# Ordering dose of a moving thermal zone

**Lecturer:** Take a model block copolymer film under a laser-heated line. The line is long, so temperature varies only with the distance $x$ across it:

$$T(x)=T_p-\tfrac12 a x^2,\qquad a>0 .$$

Here $a$ is the magnitude of the curvature $d^2T/dx^2$. The zone keeps this shape and crosses the film at constant speed $v$. The local ordering rate is

$$k(T)=\frac1{\tau(T)},\qquad \tau(T)=\tau_0\,e^{E_a/RT},$$

with $E_a$ a molar activation energy and $R$ the gas constant. The dose $D$ is the time integral of $k$ at a fixed point of the film.

**Student:** What does a dose of one mean? A rate integrated over time is a pure number.

**Lecturer:** It is what a hold of duration $\tau(T)$ at constant temperature $T$ delivers. For the moving zone, a film point at $X$ has the offset $x=X-vt$ from the ridge. Then $dt=-dx/v$, and $x$ runs from positive to negative values. Reversing the limits removes the sign:

$$D=\frac1v\int k(T(x))\,dx .$$

**Student:** Your parabola reaches absolute zero at $|x|=\sqrt{2T_p/a}$. What do you integrate beyond that?

**Lecturer:** Nothing. The Arrhenius rate tends to zero as $T\to0^+$, so I continue it by zero. We'll put in a warm base later. Define

$$\varepsilon=\frac{E_a}{RT_p},\qquad \tau_p=\tau(T_p).$$

A sharp Arrhenius peak means large $\varepsilon$. The claim is that $D/D_s\to1$ as $\varepsilon\to\infty$, where

$$D_s=\frac1{v\,\tau_p}\sqrt{\frac{2\pi RT_p^2}{E_a a}} .$$

## First derivation: integrate over position

**Student:** I expect you to expand $1/T$ and drop the higher terms. But $E_a/R$ multiplies them, and it is large. Why may they go?

**Lecturer:** Let's keep them until the limit is taken. Measure position in units of

$$\sigma=\sqrt{\frac{RT_p^2}{E_a a}}=\sqrt{\frac{T_p}{\varepsilon a}},\qquad x=\sigma y .$$

Then $T=T_p\,[1-y^2/(2\varepsilon)]$, and without approximation

$$\frac{E_a}{RT}-\frac{E_a}{RT_p}
=\varepsilon\left[\frac{1}{1-y^2/(2\varepsilon)}-1\right]
=\frac{y^2/2}{1-y^2/(2\varepsilon)} .$$

The dose becomes

$$D=\frac{\sigma}{v\tau_p}\int_{-\sqrt{2\varepsilon}}^{\sqrt{2\varepsilon}}
\exp\left[-\frac{y^2/2}{1-y^2/(2\varepsilon)}\right]dy .$$

**Student:** So the large factor has been absorbed into the length scale.

**Lecturer:** Yes. At fixed $y$ the exponent tends to $-y^2/2$ as $\varepsilon\to\infty$. Inside the limits the denominator lies between 0 and 1, so the integrand never exceeds $e^{-y^2/2}$. That bound is integrable and independent of $\varepsilon$. Dominated convergence lets the limit pass under the integral:

$$\int_{-\infty}^{\infty}e^{-y^2/2}\,dy=\sqrt{2\pi}.$$

Hence $D$ approaches $\sqrt{2\pi}\,\sigma/(v\tau_p)$, which is $D_s$.

## Second derivation: count time above each rate

**Student:** A second Gaussian integral in other letters wouldn't convince me.

**Lecturer:** Then we leave the position integral. Let $\Theta(q)$ be the total time for which the film point has a rate above $q$. A nonnegative rate is the integral of 1 over all levels $q$ below it. Tonelli's theorem allows the time and level integrals to be exchanged, so

$$D=\int_0^{1/\tau_p}\Theta(q)\,dq .$$

Label the levels by $q=e^{-s}/\tau_p$, with $s$ from 0 to infinity. This gives

$$D=\frac1{\tau_p}\int_0^\infty\Theta\,e^{-s}\,ds .$$

**Student:** And how do you get $\Theta$ without integrating the rate?

**Lecturer:** From the width of the hot strip. The rate exceeds $q$ when $E_a/RT<\varepsilon+s$, which means

$$T>T_p\frac{\varepsilon}{\varepsilon+s}
\quad\Longleftrightarrow\quad
\frac{a x^2}{2}<T_p\frac{s}{\varepsilon+s}.$$

This strip extends equally far on both sides of the ridge. Dividing its full width by $v$,

$$\Theta=\frac2v\sqrt{\frac{2T_p}{a}}\sqrt{\frac{s}{\varepsilon+s}} .$$

Therefore

$$D=\frac{2}{v\tau_p}\sqrt{\frac{2T_p}{a\varepsilon}}
\int_0^\infty\frac{\sqrt{s}\,e^{-s}}{\sqrt{1+s/\varepsilon}}\,ds .$$

As $\varepsilon\to\infty$ the integrand rises monotonically to $\sqrt{s}\,e^{-s}$. By monotone convergence the integral tends to $\Gamma(3/2)=\sqrt\pi/2$. The dose then approaches

$$\frac1{v\tau_p}\sqrt{\frac{2\pi T_p}{a\varepsilon}}=D_s .$$

**Student:** Both are limits. My $\varepsilon$ is finite. How wrong can I be?

**Lecturer:** This form gives a bound. For $z\ge0$, the convex function $(1+z)^{-1/2}$ lies above its tangent $1-z/2$ at zero, and it doesn't exceed 1. Put $z=s/\varepsilon$ and use $\Gamma(5/2)=\tfrac32\Gamma(3/2)$:

$$1-\frac{3}{4\varepsilon}\le\frac{D}{D_s}\le1 .$$

For the full parabola, the sharp-peak formula therefore doesn't underestimate the dose.

The dose ratio $D/D_s$ for the full parabola is compared here with its lower bound and with the sharp-peak limit of 1, as a function of $\varepsilon$, the only parameter on which the ratio depends. It rises towards 1 as the peak sharpens, and the lower bound, far too cautious at small $\varepsilon$, closes in on it.

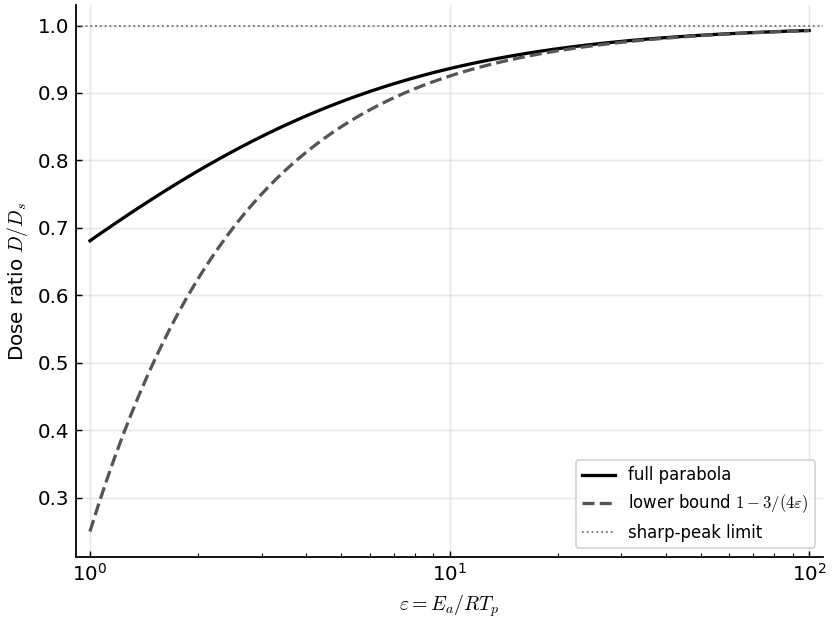

## What each route assumes

**Student:** Which premises do the routes share, and which belong to one of them?

**Lecturer:** They share these:

- The rate depends on the instantaneous local temperature through one Arrhenius law, with constant $E_a$ and $\tau_0$.
- Contributions to the dose add, whatever their order in time.
- The zone has constant speed and shape, and its temperature is uniform through the film thickness.
- The profile is the stated parabola, with zero rate outside its positive-temperature part.
- The final formula takes $\varepsilon\to\infty$.

The first route uses the parabola as a curvature in the exponent. Its limit rests on the Gaussian bound and dominated convergence. The second uses the parabola as a relation between temperature and strip width. It needs a rate that increases with temperature, so that each rate level marks one temperature, and its limit rests on monotone convergence.

## The speed limit

**Student:** Suppose I require a dose $D_*$. Can I simply invert the formula?

**Lecturer:** Yes, because $D$ is proportional to $1/v$. In the sharp-peak limit, $D\ge D_*$ requires

$$v\le v_s=\frac{1}{D_*\tau_p}\sqrt{\frac{2\pi RT_p^2}{E_a a}} .$$

At finite $\varepsilon$, the lower bound on the dose gives a sufficient condition when $\varepsilon>3/4$:

$$v\le v_{\rm safe}=v_s\left(1-\frac3{4\varepsilon}\right).$$

**Student:** Put numbers in.

**Lecturer:** The curvature is given as 10¹¹ K/m². The other inputs are assumed parameters of the model film: $T_p$ = 600 K, $E_a$ = 150000 J/mol, $\tau_0$ = 10⁻¹⁶ s and $D_*$ = 5. They give these model results:

| Quantity | Value |
|---|---|
| $\varepsilon$ | 30.1 |
| $\tau_p$ | 1.14 ms |
| $\sigma$ | 14.1 µm |
| Effective hot length $\sqrt{2\pi}\,\sigma$ | 35.4 µm |
| Sharp-peak limit $v_s$ | 6.191 mm/s |
| Sufficient speed $v_{\rm safe}$ | 6.036 mm/s |
| Limit from numerical integration over the parabola | 6.045 mm/s |

The numerical limit lies between the other two, as the bounds require.

**Student:** Now the warm base you postponed. My film doesn't cool to absolute zero.

**Lecturer:** Replace the profile by the larger of the parabola and a base temperature $T_0$. No point is colder than before, and the rate increases with temperature, so the dose can't fall. The speed $v_{\rm safe}$ remains sufficient.

The added dose is at most $t_0/\tau(T_0)$, where $t_0$ is the time spent at the base temperature. With an assumed base of 300 K and an assumed hold of 3600 s, that bound is 2.75 × 10⁻⁷, to be compared with the required dose of 5.

**Student:** If I want to scan faster, should I flatten the zone or heat it more?

**Lecturer:** The formula answers both. At fixed $T_p$, $v_s\propto a^{-1/2}$, so doubling the speed requires one quarter of the curvature. At fixed $a$, $v_s\propto T_p\,e^{-E_a/RT_p}$, and

$$\frac{d\ln v_s}{dT_p}=\frac{1+\varepsilon}{T_p} .$$

For the model film this slope is 5.18 % per kelvin. It also sets the temperature tolerance: a small drop $\delta T$ in the peak lowers the speed limit by the fraction $(1+\varepsilon)\,\delta T/T_p$ to first order.